PHOTON BUDGET OF AN IN-SITU PARTICLE MONITOR: MARGIN COMMENTS

The line under comment. A particle crosses the centre of a Gaussian laser beam at speed v. The mean number of detected photons is

N = √(2/π) E P σ_c λ / (h c w v),

and for Rayleigh scattering the smallest detectable diameter scales as d_min ∝ (w v/P)^(1/6) at fixed required N.

Symbols: P is the beam power, w the beam radius, λ the wavelength, σ_c the collected cross-section, E the detection efficiency, h Planck's constant and c the speed of light.

[1] At "Gaussian beam of radius w": which radius?

Here w is the distance from the axis at which the irradiance has fallen to e⁻² of its central value. Write I(r) = I₀ exp(−2r²/w²). The power fixes I₀:

P = ∫₀^∞ I₀ exp(−2r²/w²) 2πr dr = I₀ πw²/2, so I₀ = 2P/(πw²).

If the radius is defined by a fall to e⁻¹ instead, it is w_e = w/√2. Substituting w = √2 w_e turns the prefactor √(2/π)/w into 1/(√π w_e). The factor √(2/π) therefore belongs to the e⁻² convention.

[2] At "crosses at speed v": what is held constant?

The premises are a straight track perpendicular to the beam axis, constant v, constant P, and a particle much smaller than w, so that it samples the local irradiance. Let b be the smallest distance between track and axis, reached at t = 0. Then r² = b² + v²t².

[3] At "collected cross-section": what does σ_c contain?

The particle sends the power σ_c I into the collection cone. If dσ/dΩ is the differential scattering cross-section, then σ_c = ∫ (dσ/dΩ) dΩ over that cone. The solid angle is thereby already counted. E is the probability that a photon which has entered the cone produces a count; it contains optical transmission and detector efficiency, but no second solid-angle factor.

[4] At the factor λ/(hc): from power to counts.

One photon carries the energy hc/λ. The mean count rate is therefore

R(t) = E σ_c I(r(t)) λ/(hc).

Integrate it over the passage, using ∫ exp(−2v²t²/w²) dt = (w/v)√(π/2) over all t:

N(b) = E σ_c (λ/hc) · 2P/(πw²) · (w/v)√(π/2) · exp(−2b²/w²)
= √(2/π) E P σ_c λ/(h c w v) · exp(−2b²/w²).

Setting b = 0 gives the line under comment. The irradiance contributes 1/w² and the transit time contributes w, which leaves 1/w. The pulse holds as many counts as the peak rate would give in the time t_eff = (w/v)√(π/2).

[5] At the infinite limits: what does a finite gate cost?

A counting gate of length T centred on the pulse replaces the full time integral by

∫ from −T/2 to T/2 of exp(−2v²t²/w²) dt = (w/v)√(π/2) erf(vT/(√2 w)).

The collected fraction is erf(vT/(√2 w)). For T = 2w/v it equals erf(√2) = 0.954. A gate that scales as w/v keeps this fraction constant and leaves the dependence of N on P, w and v unchanged.

[6] At "Rayleigh": where does the sixth power come from?

Take a homogeneous, non-absorbing sphere of radius a = d/2 and refractive index m, in a gas whose index is set to 1. Let both ka and mka be much smaller than 1, with k = 2π/λ. The field is then nearly uniform across the sphere, and electrostatics gives the dipole amplitude

p₀ = 4πε₀ a³ K F₀, K = (m² − 1)/(m² + 2),

where F₀ is the amplitude of the incident electric field and ε₀ the vacuum permittivity. A dipole oscillating at angular frequency ω = ck radiates, per unit solid angle, the mean power

ω⁴ p₀² sin²χ/(32π² ε₀ c³),

where χ is the angle between the dipole and the direction of observation. Division by the incident irradiance ε₀ c F₀²/2 gives

dσ/dΩ = k⁴ a⁶ K² sin²χ.

The dipole is proportional to the volume, and the radiated power to the square of the dipole; hence a⁶.

[7] At the collection cone: the angular integral.

Let the light be linearly polarised, and let the cone have half-angle Θ about an axis perpendicular to both the beam and the polarisation. With polar angle θ from the cone axis and azimuth φ from the polarisation, cos χ = sin θ cos φ. Then

G = ∫₀^Θ ∫₀^2π (1 − sin²θ cos²φ) sin θ dφ dθ
= 2π(1 − C) − π(2/3 − C + C³/3)
= π(4/3 − C − C³/3), C = cos Θ.

For Θ = π this gives 8π/3, the integral of sin²χ over all directions. The collected cross-section is

σ_c = G K² k⁴ a⁶ = π⁴ G K² d⁶/(4λ⁴).

[8] At the λ in the numerator: does a longer wavelength help?

Insert σ_c into N for a central crossing:

N = √(2/π) π⁴ E P G K² d⁶ / (4 h c w v λ³).

With E, P, G, K, d, w and v fixed, N falls as λ⁻³. The gain of one power of λ in photons per joule is outweighed by the λ⁻⁴ of the cross-section.

[9] At "detectable": N is a mean, not a guaranteed count.

Let detections be independent events with rate R(t). The count is then Poisson distributed with mean N. If a particle is registered when at least n photons are counted, its detection probability is

p(N) = 1 − Σ_{j=0}^{n−1} e^(−N) N^j/j!.

On differentiation, neighbouring terms cancel and leave

dp/dN = e^(−N) N^(n−1)/(n−1)! > 0 for N > 0.

Thus p rises steadily from 0 towards 1, and each demanded probability between these limits fixes one required mean, N_req. It exceeds what the bare threshold n suggests when a high probability is demanded, as the numbers in [13] show.

[10] At "speed limit" and "d_min": two readings of one inequality.

The condition is N ≥ N_req. For a given particle on a central track, N ∝ 1/v, so the condition is equivalent to v ≤ v_max with

v_max = √(2/π) E P σ_c λ/(h c w N_req).

For a given speed, solving the expression in [8] for d gives

d_min = [2√2 N_req h c w v λ³/(π^(7/2) E P G K²)]^(1/6).

This is the scaling (w v/P)^(1/6), with N_req, λ, E, G and K held fixed. Since v_max ∝ d⁶, halving the diameter divides the speed limit by 2⁶.

[11] At "the centre": how wide is the detecting strip?

From [4], an off-centre track meets N(b) ≥ N_req when |b| ≤ b_max, where

b_max = w √(½ ln(N/N_req)),

and N is the central value. At v = v_max the logarithm is zero and the strip has shrunk to the central line. The speed limit is therefore the speed at which the sampled area vanishes, and a monitor that must sample a finite area has to run below it.

[12] At "fixed N": what changes if gas light sets the threshold?

Suppose the detector sees the full beam cross-section over a fixed length of uniform gas. Each molecule scatters in proportion to the local irradiance, so the sum over the cross-section is proportional to P and independent of w. In a gate proportional to w/v the mean background is B = βPw/v, with β constant. Let the criterion be N = q√B with constant q, and write N = A P d⁶/(w v), where A collects the fixed factors of [8]. Then

d_min = (q√β/A)^(1/6) (w³v/P)^(1/12).

The required N now varies with P, w and v, and the exponent of v/P is halved. The sixth-root law belongs to a fixed required count.

[13] At the whole line: silica particles carried by nitrogen during venting.

The model represents a silica particle by a sphere of diameter 60 nm with an assumed refractive index of 1.45. It moves with the nitrogen at 10 m/s across the beam centre. The beam has P = 100 mW, λ = 650 nm and w = 0.1 mm. The cone half-angle is 30°, and the assumed efficiency is E = 0.3. The counter sums the whole pulse, and background counts are left out.

Here ka = 0.290, and the Rayleigh form of [6] is adopted as the model's scattering law. The steps give:

K = 0.269
G = 0.788 sr
σ_c = 0.362 nm²
t_eff = 1.25 × 10⁻⁵ s
N = 28.4

Let registration require at least n = 10 counts with probability 0.99. The equation in [9] gives N_req = 18.8, which is larger than n. The central track supplies more than this mean, so the particle meets the demand. The limits are:

v_max = 15.1 m/s for this diameter
d_min = 56.0 nm at the stated speed
b_max = 0.0454 mm for this diameter and speed

The strip that meets the demanded probability is thus 0.0908 mm wide. These values belong to the model sphere and the assumed efficiency.

The mean count N(b) is plotted against the offset b of the track for several speeds, with d = 60 nm, P = 100 mW, w = 0.1 mm and the other parameters as above. The detecting strip is the range of b in which a curve lies above the horizontal line N_req, and it narrows as the speed rises. At v_max = 15.1 m/s the curve only touches the line at b = 0, and at the highest speed shown it stays below the line everywhere.

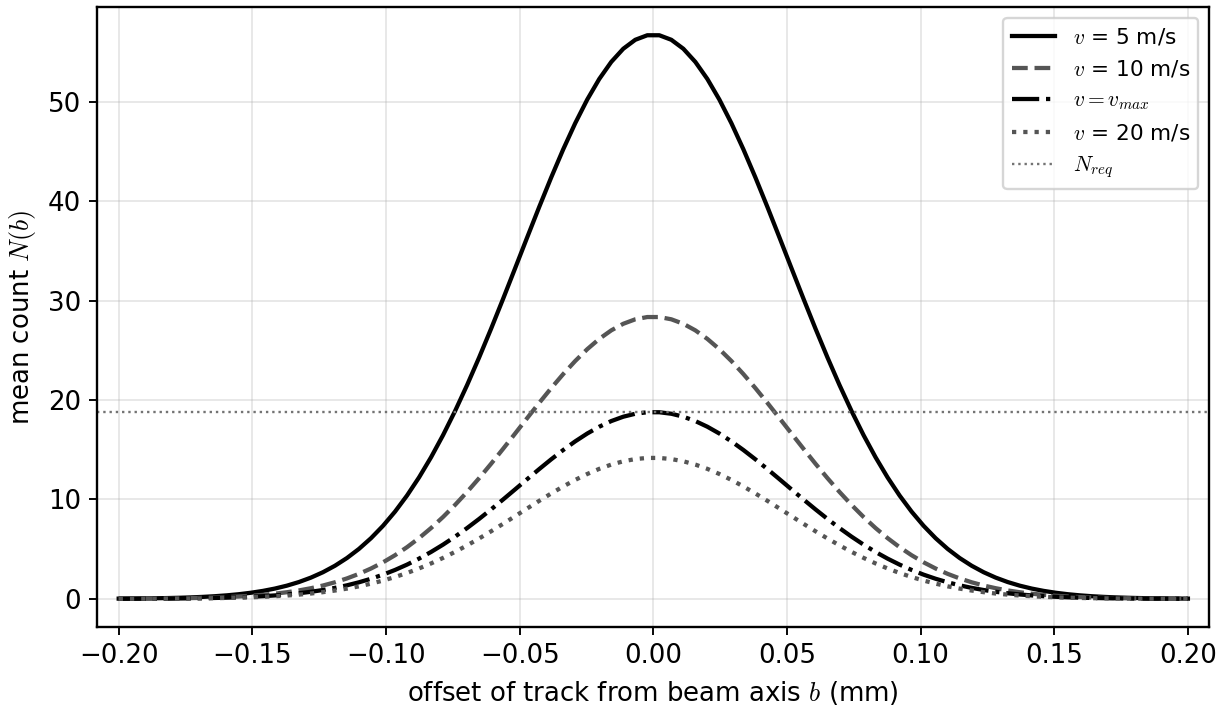

